Kubo oscillator with Gaussian frequency modulation and motional narrowing

1. Premises and conventions

Premise A. A complex amplitude x(t) obeys, for t ≥ 0,

dx/dt = i[ω₀ + w(t)] x,  x(0) = x₀,  (1)

where ω₀ is a real constant and x₀ is a fixed nonzero number. All frequencies are angular frequencies.

Premise B. The modulation w(t) is a real, stationary Gaussian process on which x does not act. With ⟨…⟩ the average over its realisations,

⟨w(t)⟩ = 0,  ⟨w(t)w(t′)⟩ = C(t − t′) = Δ² exp(−|t − t′|/τ).  (2)

Here Δ > 0 is the rms frequency excursion and τ > 0 is the correlation time. Two combinations of them will be used:

a = Δτ,  Γ = Δ²τ = a²/τ.

The relaxation function is the mean amplitude with the unmodulated rotation removed,

Φ(t) = exp(−iω₀t) ⟨x(t)⟩/x₀  for t ≥ 0,  (3)

and it is continued to negative times by Φ(−t) = Φ(t)*. With Ω the detuning from ω₀, the line shape is

I(Ω) = (1/2π) ∫ Φ(t) exp(−iΩt) dt,  (4)

where an integral without limits runs over the whole real axis. The dephasing time t_e is defined by Φ(t_e) = 1/e, and the half width at half maximum Ω_h by I(Ω_h) = I(0)/2.

2. A Langevin equation for the modulation

A Gaussian process is fixed in distribution by its mean and its correlation function, so any Gaussian process that satisfies (2) may represent w. Take the Ornstein–Uhlenbeck process

dw = −(w/τ) dt + √(2Δ²/τ) dW.  (5)

W(t) is a standard Wiener process, and w(0) is Gaussian, independent of W, with zero mean and variance Δ². The integrating factor exp(t/τ) gives

w(t) = w(0) exp(−t/τ) + √(2Δ²/τ) ∫₀^t exp[−(t − s)/τ] dW(s).

This is linear in Gaussian variables of zero mean, so it is Gaussian with zero mean. For t ≥ t′ the cross terms in the product w(t)w(t′) average to zero by independence, and the Itô isometry gives

⟨w(t)w(t′)⟩ = Δ² exp[−(t + t′)/τ] + (2Δ²/τ) ∫₀^t′ exp[−(t + t′ − 2s)/τ] ds.

The second term equals Δ² exp[−(t − t′)/τ] − Δ² exp[−(t + t′)/τ]. The sum is therefore Δ² exp[−(t − t′)/τ], as (2) requires.

The paths of this process are continuous. Equation (1) is thus an ordinary differential equation for each realisation: although the noise multiplies x, no choice between the Itô and Stratonovich rules arises at τ > 0.

3. Solution for one realisation

Integration of (1) gives

x(t) = x₀ exp[iω₀t + iφ(t)],  φ(t) = ∫₀^t w(s) ds.  (6)

Since φ is real, |x(t)| = |x₀| in every realisation. The decay of the mean amplitude comes from the spread of the phase among realisations, and (3) becomes

Φ(t) = ⟨exp[iφ(t)]⟩.  (7)

By stationarity, φ(t) − φ(t′) has for t ≥ t′ the same distribution as φ(t − t′). Hence

⟨x(t)x(t′)*⟩ = |x₀|² exp[iω₀(t − t′)] Φ(t − t′).

By the Wiener–Khinchin theorem, I(Ω) is then the power spectrum of x at the frequency ω₀ + Ω, divided by |x₀|², and it is non-negative.

4. The Gaussian average

The phase φ(t) is the mean-square limit of Riemann sums of jointly Gaussian variables. It is therefore Gaussian, with zero mean and a variance σ²(t). Its probability density q(φ) satisfies dq/dφ = −φq/σ². For the characteristic function χ(k) = ∫ q(φ) exp(ikφ) dφ, differentiation under the integral and one integration by parts give

dχ/dk = i ∫ φ q exp(ikφ) dφ = −iσ² ∫ (dq/dφ) exp(ikφ) dφ = −kσ²χ.

With χ(0) = 1 the solution is

χ(k) = exp(−k²σ²/2).  (8)

The average (7) is χ(1), so

Φ(t) = exp[−G(t)],  G(t) = σ²(t)/2.  (9)

5. The phase variance and the relaxation function

From (6) and (2),

σ²(t) = ∫₀^t dt₁ ∫₀^t dt₂ C(t₁ − t₂).

Because C is even, the two triangles t₂ < t₁ and t₂ > t₁ contribute equally, and this cancels the factor 1/2 in G. In the first triangle put s = t₁ − t₂. At fixed s the variable t₁ runs from s to t, an interval of length t − s. Therefore

G(t) = Δ² ∫₀^t (t − s) exp(−s/τ) ds.  (10)

The two integrals needed are

∫₀^t exp(−s/τ) ds = τ[1 − exp(−t/τ)],

∫₀^t s exp(−s/τ) ds = τ²[1 − exp(−t/τ)] − τt exp(−t/τ).

Multiply the first by t and subtract the second. The terms τt exp(−t/τ) cancel, which leaves G = Δ²τt − Δ²τ²[1 − exp(−t/τ)]. Thus, for t ≥ 0,

Φ(t) = exp(−Δ²τ² [exp(−t/τ) − 1 + t/τ]).  (11)

This is the relaxation function under premises A and B, for any positive Δ and τ. It is real, so for negative times t is replaced by |t|. The decay rate

dG/dt = Γ[1 − exp(−t/τ)]  (12)

rises from zero to Γ on the time scale τ. Hence Φ falls monotonically from 1 to 0, and G(t_e) = 1 has a single solution.

6. Check by the Fokker–Planck equation

The pair (φ, w) is a Markov process, governed by dφ = w dt and (5). Its density p(φ, w, t) obeys

∂p/∂t = −w ∂p/∂φ + (1/τ) ∂/∂w (wp + Δ² ∂p/∂w).

Define P(w, t) = ∫ p exp(iφ) dφ, so that Φ = ∫ P dw. Multiplying by exp(iφ) and integrating the first term by parts gives

∂P/∂t = iwP + (1/τ) ∂/∂w (wP + Δ² ∂P/∂w).  (13)

Since φ(0) = 0, the initial P is the stationary Gaussian density of w. Try a Gaussian with an imaginary displacement,

P = A(t) exp(−y²/2Δ²)/√(2πΔ²),  y = w − i m(t),

with A(0) = 1 and m(0) = 0. Then ∂P/∂w = −yP/Δ², so wP + Δ² ∂P/∂w = imP. With primes for time derivatives, (13) divided by P reads

A′/A + i m′y/Δ² = iy − m − i m y/(τΔ²).

The terms linear in y and the terms free of y must balance separately:

m′ = Δ² − m/τ,  A′/A = −m.

The first equation gives m = Γ[1 − exp(−t/τ)], which is the rate (12). The second then gives A = exp(−G). By Cauchy's theorem the displaced Gaussian still integrates to 1 over real w, so Φ = A, in agreement with (11).

7. The line shape for any a

Since Φ is real and even, (4) becomes

I(Ω) = (1/π) ∫₀^∞ Φ(t) cos(Ωt) dt,  (14)

and the line is symmetric about ω₀. Write (11) as exp(a²) exp(−Γt) exp[−a² exp(−t/τ)] and expand the last factor:

Φ(t) = exp(a²) Σₙ [(−a²)ⁿ/n!] exp(−γₙt),  γₙ = Γ + n/τ,

with n = 0, 1, 2, … The absolute values of the terms add up to at most exp(2a²) exp(−Γt), which is integrable, so the series may be integrated term by term. Using

∫₀^∞ exp(−γt) cos(Ωt) dt = Re[1/(γ − iΩ)] = γ/(γ² + Ω²),

one obtains

I(Ω) = [exp(a²)/π] Σₙ [(−a²)ⁿ/n!] γₙ/(γₙ² + Ω²).  (15)

The far wings follow from the behaviour at short times. Expansion of (11) for t ≥ 0 gives

Φ(t) = 1 − Δ²t²/2 + Δ²t³/(6τ) + O(t⁴),

so the derivatives at t = 0, taken from the right, are Φ′(0) = 0, Φ″(0) = −Δ² and Φ‴(0) = Δ²/τ. By the series for Φ, all its derivatives decay exponentially at long times. Four integrations by parts in (14) then give

πI(Ω) = −Φ′(0)/Ω² + Φ‴(0)/Ω⁴ + (1/Ω⁴) ∫₀^∞ Φ⁗(t) cos(Ωt) dt.

The last integral tends to zero as |Ω| → ∞, by the Riemann–Lebesgue lemma. Hence

I(Ω) ≈ Δ²/(πτΩ⁴)  for |Ω| → ∞.  (16)

Both I and Ω²I are therefore integrable. The inverse of (4), Φ(t) = ∫ I(Ω) exp(iΩt) dΩ, may be differentiated twice, and at t = 0 it yields

∫ I(Ω) dΩ = 1,  ∫ Ω² I(Ω) dΩ = −Φ″(0) = Δ².  (17)

The line has unit area and rms width Δ for every τ. The rms width therefore cannot show narrowing, which is measured here by the half width Ω_h or the peak height.

8. Slow modulation, Δτ ≫ 1: Gaussian line

Use the scaled time u = Δt. With r = Δs, equation (10) becomes

G = ∫₀^u (u − r) exp(−r/a) dr.

For r ≥ 0 one has 1 − r/a ≤ exp(−r/a) ≤ 1, and therefore

u²/2 − u³/(6a) ≤ G ≤ u²/2.  (18)

As a → ∞ at fixed u the two bounds meet, so

Φ(t) → exp(−Δ²t²/2).  (19)

The integrand of G increases with a. For a ≥ 1, Φ is thus no larger than its value at a = 1, which is below the integrable function exp(1 − u). By dominated convergence the limit may be taken inside (14), uniformly in Ω. The remaining integral is of the form (8) and gives

I_G(Ω) = exp(−Ω²/2Δ²)/√(2πΔ²).  (20)

This is a Gaussian line of rms width Δ. It coincides with the stationary probability density of w: each realisation contributes at its own frozen frequency. Setting the exponential equal to 1/2 gives

Ω_h → √(2 ln 2) Δ.  (21)

For the dephasing time, expand G = u²/2 − u³/(6a) + O(1/a²) and insert u = √2 + δ in G = 1. To first order √2 δ = 2√2/(6a), so δ = 1/(3a) and

t_e = [√2 + 1/(3a) + O(1/a²)]/Δ.  (22)

9. Fast modulation, Δτ ≪ 1: Lorentzian line

Equation (11) can be written as

Φ(t) = exp(−Γt) exp(a²[1 − exp(−t/τ)]).

The square bracket lies between 0 and 1, so for all t ≥ 0

exp(−Γt) ≤ Φ(t) ≤ exp(a²) exp(−Γt).  (23)

As a → 0 the relaxation becomes the exponential exp(−Γt), whose transform (14) is

I_L(Ω) = (1/π) Γ/(Γ² + Ω²).  (24)

This is a Lorentzian line of half width

Ω_h → Γ = Δ²τ.  (25)

The error of (24) follows from (23). The difference Φ − exp(−Γt) lies between 0 and [exp(a²) − 1] exp(−Γt), and |cos(Ωt)| ≤ 1, so

|I(Ω) − I_L(Ω)| ≤ [exp(a²) − 1] I_L(0)  (26)

at every detuning. The condition G(t_e) = 1 reads t_e = 1/Γ + τ[1 − exp(−t_e/τ)]. It implies t_e/τ ≥ 1/a², so that

t_e ≈ 1/Γ + τ,  (27)

with an error of at most τ exp(−1/a²).

The Lorentzian has an infinite second moment, whereas (17) gives Δ². The two statements are compatible because (26) bounds the difference relative to the peak height. The Lorentzian wing Γ/(πΩ²) and the asymptote (16), which equals Γ/(πτ²Ω⁴), cross at |Ω| = 1/τ. This point lies 1/a² half widths from the centre and recedes to infinity on the scale of the line as a → 0.

10. Motional narrowing and the white-noise limit

Differentiating (10) at fixed Δ and t > 0 gives

∂G/∂τ = (Δ/τ)² ∫₀^t (t − s) s exp(−s/τ) ds > 0.

Shortening τ therefore raises Φ at every t > 0. It lengthens t_e and, by (14), raises the peak I(0), while the area stays equal to 1. From (21) and (25), the half width for fast modulation is smaller than that for slow modulation by the factor a/√(2 ln 2). This is motional narrowing: at the same rms excursion, faster modulation gives a narrower line.

Its origin is the growth of the phase variance σ² = 2G. For t ≪ τ the variance grows as Δ²t², and for t ≫ τ it grows diffusively, at the rate 2Γ. Now let τ → 0 at fixed Γ, so that G(t) → Γt. Since ⟨[φ(t) − φ(t′)]²⟩ = 2G(|t − t′|),

⟨φ(t)φ(t′)⟩ = G(t) + G(t′) − G(|t − t′|) → 2Γ min(t, t′).

The limiting phase is Gaussian with this covariance, so it is √(2Γ) B(t), with B a standard Wiener process. Itô's formula applied to x = x₀ exp[iω₀t + i√(2Γ) B] gives

dx = (iω₀ − Γ) x dt + i√(2Γ) x dB.  (28)

The last term has zero mean, so ⟨x⟩ decays at the rate Γ, in agreement with (24). The Stratonovich rule obeys the ordinary chain rule and gives, for the same process, dx = iω₀x dt + i√(2Γ) x ∘ dB. The white-noise limit of (1) is therefore (1) read in the Stratonovich sense.

11. Numerical illustration: a model NV centre in a nitrogen spin bath

Model the NV centre in diamond by two spin levels |0⟩ and |1⟩ whose spin projections on the axis of the centre are 0 and 1, with the free-electron g factor assumed. Represent the nitrogen spins by a classical magnetic field b(t) along this axis. The field is assumed to be stationary, Gaussian, of zero mean and unaffected by the centre, with

⟨b(t)b(t′)⟩ = b_rms² exp(−|t − t′|/τ).

The model contains no transitions between the two levels. Its Hamiltonian is

H = ħ[ω₀ + γₑb(t)] |1⟩⟨1|,  γₑ = |gₑ|μ_B/ħ = 1.761 × 10¹¹ s⁻¹ T⁻¹,

where ħω₀ is the level splitting at b = 0 and μ_B is the Bohr magneton. The von Neumann equation iħ dρ/dt = [H, ρ] gives, for the coherence ρ₀₁ = ⟨0|ρ|1⟩,

dρ₀₁/dt = i[ω₀ + γₑb(t)] ρ₀₁.

This is (1) with x = ρ₀₁ and w = γₑb. Premises A and B hold, and Φ(t) is the decay of the coherence in free precession.

Take an assumed rms field b_rms = 0.02 mT and three assumed correlation times, 10000 ns, 300 ns and 10 ns. All the results below belong to this model. The rms width of the line is, for all three,

Δ = γₑb_rms = 3.52 × 10⁶ s⁻¹.

The Gaussian limit has the dephasing time √2/Δ = 402 ns and the half width √(2 ln 2) Δ = 4.15 × 10⁶ s⁻¹. For each τ, t_e is found by solving G(t_e) = 1 with (11). The half width is found by solving I(Ω_h) = I(0)/2, with the integral (14) for the slow bath and the series (15) for the other two.

Slow bath, τ = 10000 ns, a = 35.2. The solutions are

t_e = 404 ns,  Ω_h = 4.11 × 10⁶ s⁻¹.

The expansion (22) gives 404 ns. The half width lies 1.0 % below the Gaussian value.

Intermediate bath, τ = 300 ns, a = 1.06. The solutions are

t_e = 515 ns,  Ω_h = 2.78 × 10⁶ s⁻¹.

The Lorentzian formulas would give 1/Γ = 269 ns and Γ = 3.72 × 10⁶ s⁻¹. Both limiting forms overestimate the half width, and both underestimate the dephasing time, as (18) and (23) require.

Fast bath, τ = 10 ns, a = 0.0352. The solutions are

t_e = 8070 ns,  Ω_h = 1.24 × 10⁵ s⁻¹.

Equations (27) and (25) give 8070 ns and Γ = 1.24 × 10⁵ s⁻¹. By (26), the line differs from the Lorentzian by at most 0.12 % of the Lorentzian peak height.

The plot below shows the dephasing time t_e from (11) against the correlation time τ at fixed Δ = 3.52 × 10⁶ s⁻¹, with the three baths marked. For slow modulation t_e levels off at the Gaussian value √2/Δ = 402 ns, while for fast modulation it follows 1/Γ = 1/(Δ²τ) and grows as τ is shortened. The full result lies above both limits and passes from one to the other around Δτ = 1, that is, near τ = 284 ns.

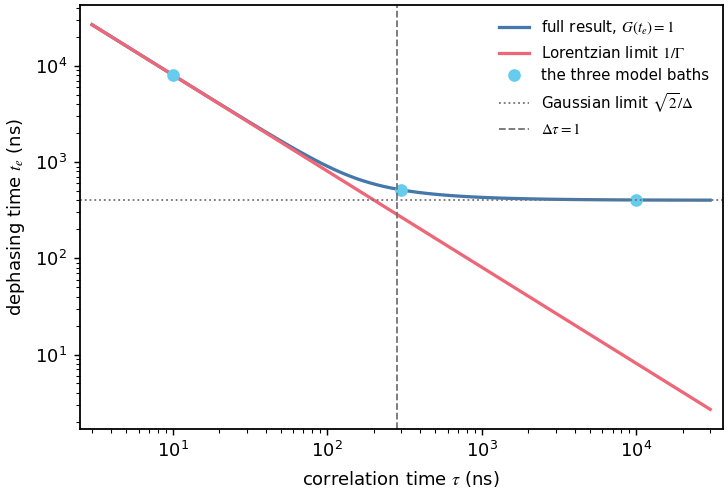

At the same rms field, shortening the correlation time of the model bath by a factor of 1000 thus reduces the half width by a factor of 33.1 and lengthens the dephasing time by a factor of 20.0, while the rms width remains 3.52 × 10⁶ s⁻¹.